# When a truncated overlap sum creates a ghost band

Keep a sheet of paper beside you and answer each **Predict** prompt before reading on.

## The model and its conventions

The model is an fcc crystal standing for aluminium, with an assumed cubic lattice parameter $a$ = 4 Å. The primitive cell has volume $\Omega=a^3/4$. Each site carries three normalised s-type Gaussians, a model of a molecular triple-zeta set,

$$\phi(\mathbf r)=(\pi w^2)^{-3/4}e^{-r^2/2w^2},\qquad \zeta=\frac{1}{2w^2},$$

with assumed exponents $\zeta$ = 0.2, 0.6 and 1.8 Å$^{-2}$. The first, most diffuse function is treated alone until the last section.

The lattice is empty: the Hamiltonian is $-\hbar^2\nabla^2/2m$, with $m$ the free-electron mass. For the Bloch sum $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\phi(\mathbf r-\mathbf R)$ the band energy is $E(\mathbf k)=H(\mathbf k)/S(\mathbf k)$, where

$$S(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}s(R),\qquad H(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}t(R).$$

Gaussian integration gives

$$s(R)=e^{-R^2/4w^2},\qquad t(R)=\frac{\hbar^2}{4mw^2}\left(3-\frac{R^2}{2w^2}\right)s(R).$$

The goal is the energy at the zone-boundary point $X=(2\pi/a)(1,0,0)$.

## Wrong attempt: this derivation contains an error

> 1. The nearest neighbours lie at $d=a/\sqrt2$, with overlap $s_1=s(d)$ = 0.449.
> 2. The overlap falls with distance, so both sums are cut after the twelve nearest neighbours.
> 3. At $X$ the twelve phase factors add to $-4$. Hence $S=1-4s_1$ = −0.797 and $H=t(0)-4t(d)$ = 0.369 eV.
> 4. The band energy is $E(X)=H/S$ = −0.462 eV. **(Wrong answer.)**

**Predict:** which two signs in this attempt are impossible?

## The symptom

$S(\mathbf k)$ is the squared norm of the Bloch sum per cell, so it cannot be negative. Kinetic energy is the only energy present, so $E$ cannot be negative either.

Now follow the truncated band from $\Gamma$ to $X$, with $\mathbf k=(2\pi/a)(x,0,0)$. Its overlap is

$$S_{\rm cut}=1+s_1(4+8\cos\pi x),$$

which vanishes at $x$ = 0.784.

**Predict:** what does the band do there?

At the zero the phase sum equals $-1/s_1$, so the numerator is

$$t(0)-\frac{t(d)}{s_1}=\frac{\hbar^2d^2}{8mw^4}>0.$$

The energy therefore rises to $+\infty$ on the $\Gamma$ side and returns from $-\infty$ on the $X$ side. The returning branch is a ghost band: it belongs to a negative norm.

## The faulty line

Line 2 is at fault. A decreasing overlap does not make the omitted sum small compared with $S$.

At $X$ the six second neighbours, at distance $a$, all have phase factor $+1$. They contribute $6s(a)$ = 1.21, which exceeds the magnitude of the negative result in line 3.

**Predict:** a chain cut after nearest neighbours has $S=1+2s\cos ka$. For which $s$ does it fail, and is the fcc threshold higher or lower?

The chain turns negative at $k=\pi/a$ when $s>1/2$. In fcc the phase sum is $4(c_1c_2+c_2c_3+c_3c_1)$ with $c_i=\cos(k_ia/2)$. It is linear in each $c_i$, so its extremes lie at $c_i=\pm1$, and its minimum is $-4$. The fcc threshold is lower: $s_1>1/4$.

## The mended derivation

Keep every lattice vector. Define $\tilde\phi(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}\phi(\mathbf r)\,d^3r$. Then

$$s(R)=\int\frac{d^3q}{(2\pi)^3}|\tilde\phi(\mathbf q)|^2e^{-i\mathbf q\cdot\mathbf R}.$$

Insert this into $S(\mathbf k)$ and use the Poisson identity

$$\sum_{\mathbf R}e^{i(\mathbf k-\mathbf q)\cdot\mathbf R}=\frac{(2\pi)^3}{\Omega}\sum_{\mathbf G}\delta(\mathbf q-\mathbf k-\mathbf G).$$

**Predict:** what sign can each remaining term have?

$$\boxed{S(\mathbf k)=\frac1\Omega\sum_{\mathbf G}|\tilde\phi(\mathbf k+\mathbf G)|^2\ge0}$$

No term is negative, so cutting this sum over $\mathbf G$ cannot produce a negative overlap. The kinetic operator multiplies each plane wave by $\hbar^2q^2/2m$, hence

$$E(\mathbf k)=\frac{\sum_{\mathbf G}\dfrac{\hbar^2|\mathbf k+\mathbf G|^2}{2m}|\tilde\phi(\mathbf k+\mathbf G)|^2}{\sum_{\mathbf G}|\tilde\phi(\mathbf k+\mathbf G)|^2}.$$

The band is a weighted mean of free-electron energies. For the Gaussian, the weights are

$$|\tilde\phi(\mathbf q)|^2=(4\pi w^2)^{3/2}e^{-w^2q^2}.$$

**Predict:** what happens to $E$ and to $S$ as $w$ grows at fixed $a$?

For $\mathbf k$ in the first zone, the shortest $\mathbf k+\mathbf G$ has length $|\mathbf k|$. Longer vectors lose their relative weight exponentially as $w/a\to\infty$, so $E(\mathbf k)\to\hbar^2k^2/2m$. On the zone boundary several vectors tie, but they have the same energy.

The same limit makes the overlap at the boundary collapse. Two plane waves tie at $X$ and one dominates at $\Gamma$:

$$\frac{S(X)}{S(\Gamma)}\to2e^{-4\pi^2w^2/a^2}.$$

For a chain of Gaussians, where the boundary is at $\pi/a$, the corresponding result is

$$\frac{S(\pi/a)}{S(0)}\to2e^{-\pi^2w^2/a^2}.$$

## The size of the error

In units of $2\pi/a$, the components of $X+\mathbf G$ are either (odd, even, even) or (even, odd, odd). With $v=4\pi^2w^2/a^2$, let

$$e=\sum_{n\ \rm even}e^{-vn^2},\qquad o=\sum_{n\ \rm odd}e^{-vn^2}.$$

The sum of Gaussian factors is then $F(v)=eo(e+o)$, so

$$S(X)=\frac{(4\pi w^2)^{3/2}}{\Omega}F(v),\qquad E(X)=-\frac{\hbar^2}{2m}\left(\frac{2\pi}{a}\right)^2\frac{F'(v)}{F(v)}.$$

| Quantity at $X$ | Truncated | Mended |
|---|---:|---:|
| $S$ | −0.797 | 0.0463 |
| $E$ (eV) | −0.462 | 9.44 |

The free-electron value is 9.40 eV. Truncation shifts the model's energy by −9.90 eV. With $\delta H$ and $\delta S$ the truncated minus the complete sums, this shift obeys

$$\delta E=\frac{\delta H-E\,\delta S}{S+\delta S}.$$

The truncated overlap $S+\delta S$ falls through zero at $x$ = 0.784 and stays negative as far as $X$, while the complete $S$ remains positive. Both are plotted for the diffuse function alone over the outer half of the line from $\Gamma$ to $X$, with $\zeta$ = 0.2 Å$^{-2}$ and $a$ = 4 Å held fixed.

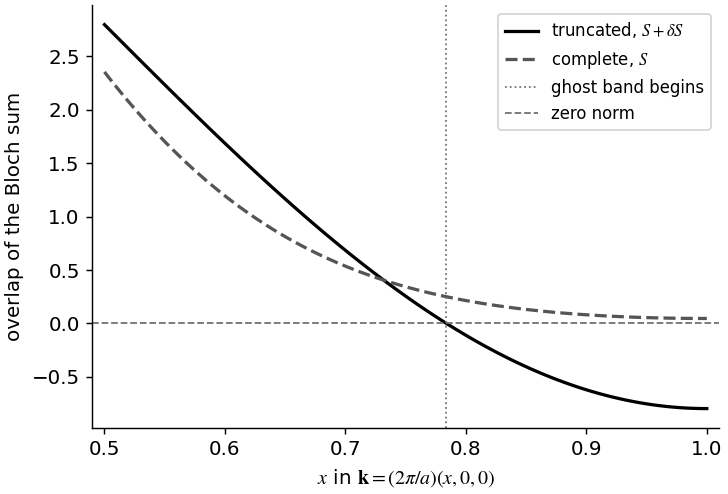

## What remains after the repair: ill-conditioning

Restore all three Gaussians. Their overlap matrix is

$$S_{ij}(\mathbf k)=\frac1\Omega\sum_{\mathbf G}\tilde\phi_i^*(\mathbf k+\mathbf G)\tilde\phi_j(\mathbf k+\mathbf G).$$

**Predict:** can the two tighter functions raise the smallest eigenvalue $\lambda_{\min}$ above the diffuse function's own $S(X)$?

They cannot. A Rayleigh quotient taken with the diffuse function alone equals $S(X)$, and $\lambda_{\min}$ cannot exceed it. Here $\lambda_{\min}$ = 0.00368 at $X$.

For $Hc=ESc$ with $c^\dagger Sc=1$ and $\lambda_{\min}>0$, small Hermitian errors give, to first order,

$$\delta E=c^\dagger(\delta H-E\,\delta S)c.$$

Within a degenerate level, $c$ is chosen to diagonalise the perturbation. Since $1=c^\dagger Sc\ge\lambda_{\min}c^\dagger c$,

$$\boxed{|\delta E|\le\frac{\|\delta H\|+|E|\,\|\delta S\|}{\lambda_{\min}}}$$

to first order, with spectral norms.

Take assumed matrix errors $\|\delta H\|$ = 0.1 meV and $\|\delta S\|$ = 10⁻⁵. The lowest energy of the three-function basis is non-negative and, by the variational principle, no higher than the mended one-function value. Using that value for $|E|$ bounds the first-order error of the lowest level by 52.8 meV.

**Final check:** which defect does the complete sum remove, and which does it leave? It removes the negative norm and its ghost band. It leaves the small positive $\lambda_{\min}$, which amplifies errors in the matrix elements.